# Microtrench flux from specular ion reflection at a tapered wall

## Statement

A planar wall of height $H$ is tilted by $\alpha$ from the vertical, with $0<\alpha<\pi/4$. Its foot lies at $x=0$, its top edge at $x=-H\tan\alpha$, and a horizontal floor extends to $x>0$. Ions fall vertically with uniform flux $J_0$. A flux here is the number of ions per time and per unit area of the surface that receives them. The wall reflects each ion specularly, as one ion, with an assumed constant probability $R$. Ions fly in straight lines, and nothing obstructs the reflected ones before they reach the floor.

The wall then adds to the direct floor flux $J_0$ the uniform flux

$$J_{\rm add}=R\,J_0\cos 2\alpha \qquad\text{for } 0<x<W,\qquad W=\frac{H\tan\alpha}{\cos 2\alpha},$$

provided that the floor is at least $W$ wide. Ions reflected by the wall add nothing beyond $W$. Later reflections from the floor are not counted.

## Wrong attempt

**This derivation is wrong, and so is its answer.**

1. Per unit depth along the step, the wall intercepts the ion current $J_0H\tan\alpha$. Its face has length $H/\cos\alpha$, so the flux on the face is $J_0\sin\alpha$.
2. The fraction $R$ is reflected, so $RJ_0\sin\alpha$ leaves each unit area of the face.
3. The floor receives the same flux that leaves the face:

$$J_{\rm add}=R\,J_0\sin\alpha\qquad\textbf{(wrong)}.$$

A grazing wall would thus give a weak floor flux, which vanishes as $\alpha\to0$.

## Symptom

The ion balance fails for $\alpha\neq\pi/6$. Reflection turns the vertical path by $2\alpha$, so an ion from the top edge travels $H\tan2\alpha$ sideways before it lands. It comes down at

$$x=H\tan 2\alpha-H\tan\alpha=W .$$

All reflected ions land between the foot and this point. The wrong flux, summed over that strip, accounts for the fraction

$$\frac{RJ_0\sin\alpha\;W}{RJ_0H\tan\alpha}=\frac{\sin\alpha}{\cos2\alpha}$$

of the reflected current. For a taper of 8°, this is 14.5 %. The remaining ions have nowhere to land.

## Faulty line

Line 3 is at fault. Lines 1 and 2 are correct, but they refer to unit area of the wall face. Carrying that value to the floor spreads the reflected current over a strip of width $H/\cos\alpha$, the full length of the face. The actual strip has width $W$, which shrinks with $\alpha$ just as the intercepted width $H\tan\alpha$ does.

## Proof of the statement

**Direction.** The unit normal pointing out of the wall is $\mathbf n=(\cos\alpha,\sin\alpha)$, and the incident direction is $\mathbf d=(0,-1)$. Specular reflection gives

$$\mathbf d'=\mathbf d-2(\mathbf d\cdot\mathbf n)\mathbf n=(\sin2\alpha,\,-\cos2\alpha).$$

Since $\alpha<\pi/4$, the reflected ion descends. Since $\mathbf d'\cdot\mathbf n=\sin\alpha>0$, it moves away from the wall and does not strike it again.

**Landing point.** An ion that strikes at height $z$ starts from $x=-z\tan\alpha$ and lands at

$$x(z)=z(\tan2\alpha-\tan\alpha)=\frac{z\tan\alpha}{\cos2\alpha}.$$

The last step uses $\tan2\alpha-\tan\alpha=\sin\alpha/(\cos2\alpha\cos\alpha)$. Setting $z=H$ gives $W$.

**Flux.** The wall section between $z$ and $z+dz$ intercepts the horizontal width $\tan\alpha\,dz$ and reflects the current $RJ_0\tan\alpha\,dz$ per unit depth. This current lands on $dx=(\tan\alpha/\cos2\alpha)\,dz$. Hence

$$J_{\rm add}=\frac{RJ_0\tan\alpha\,dz}{dx}=RJ_0\cos2\alpha,$$

independent of $z$ and therefore uniform over the strip. Multiplied by $W$, it returns the full reflected current $RJ_0H\tan\alpha$. $\blacksquare$

As $\alpha\to0$, the strip narrows to zero width, while the flux on it tends to $RJ_0$.

## Size of the error

Take a taper of 8°, a step height of 500 nm, a floor width of 400 nm and an assumed reflection probability of 0.9. The strip fits on the floor.

| Quantity in the model | Value |
|---|---|
| Intercepted width $H\tan\alpha$ | 70.3 nm |
| Footprint $W$ | 73.1 nm |
| Face length $H/\cos\alpha$ | 505 nm |
| Correct $J_{\rm add}/J_0$ | 0.865 |
| Wrong $J_{\rm add}/J_0$ | 0.125 |

The wrong answer is too small by a factor of 6.91. This factor equals $\cos2\alpha/\sin\alpha$, so it depends on neither $R$ nor $H$. With the direct flux included, the floor beside the foot receives 1.87 $J_0$, where the wrong attempt predicts 1.13 $J_0$.

On $0<\alpha<\pi/4$, $\cos2\alpha$ falls and $\sin\alpha$ rises, and the two are equal at $\alpha=\pi/6$. The wrong formula therefore underestimates the added flux below that angle and overestimates it above.

The two curves cross at $\alpha=\pi/6$, which is 30° on the axis. They show $J_{\rm add}/J_0$ from the correct and the wrong formula against the taper, with $R$ fixed at 0.9 and a floor at least $W$ wide. Towards a vertical wall they move apart, the correct flux rising to $RJ_0$ and the wrong one falling to zero.

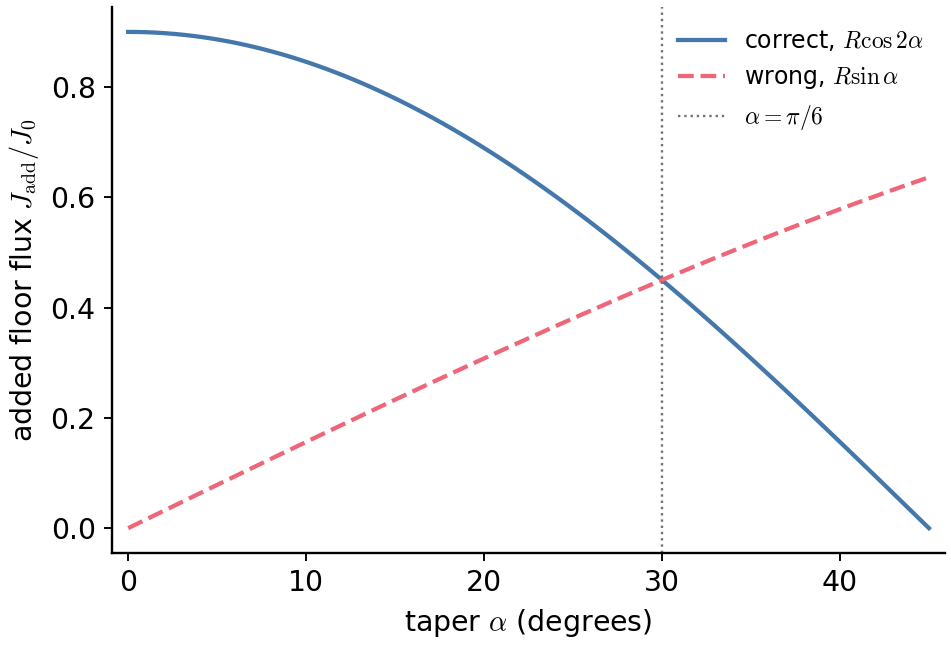

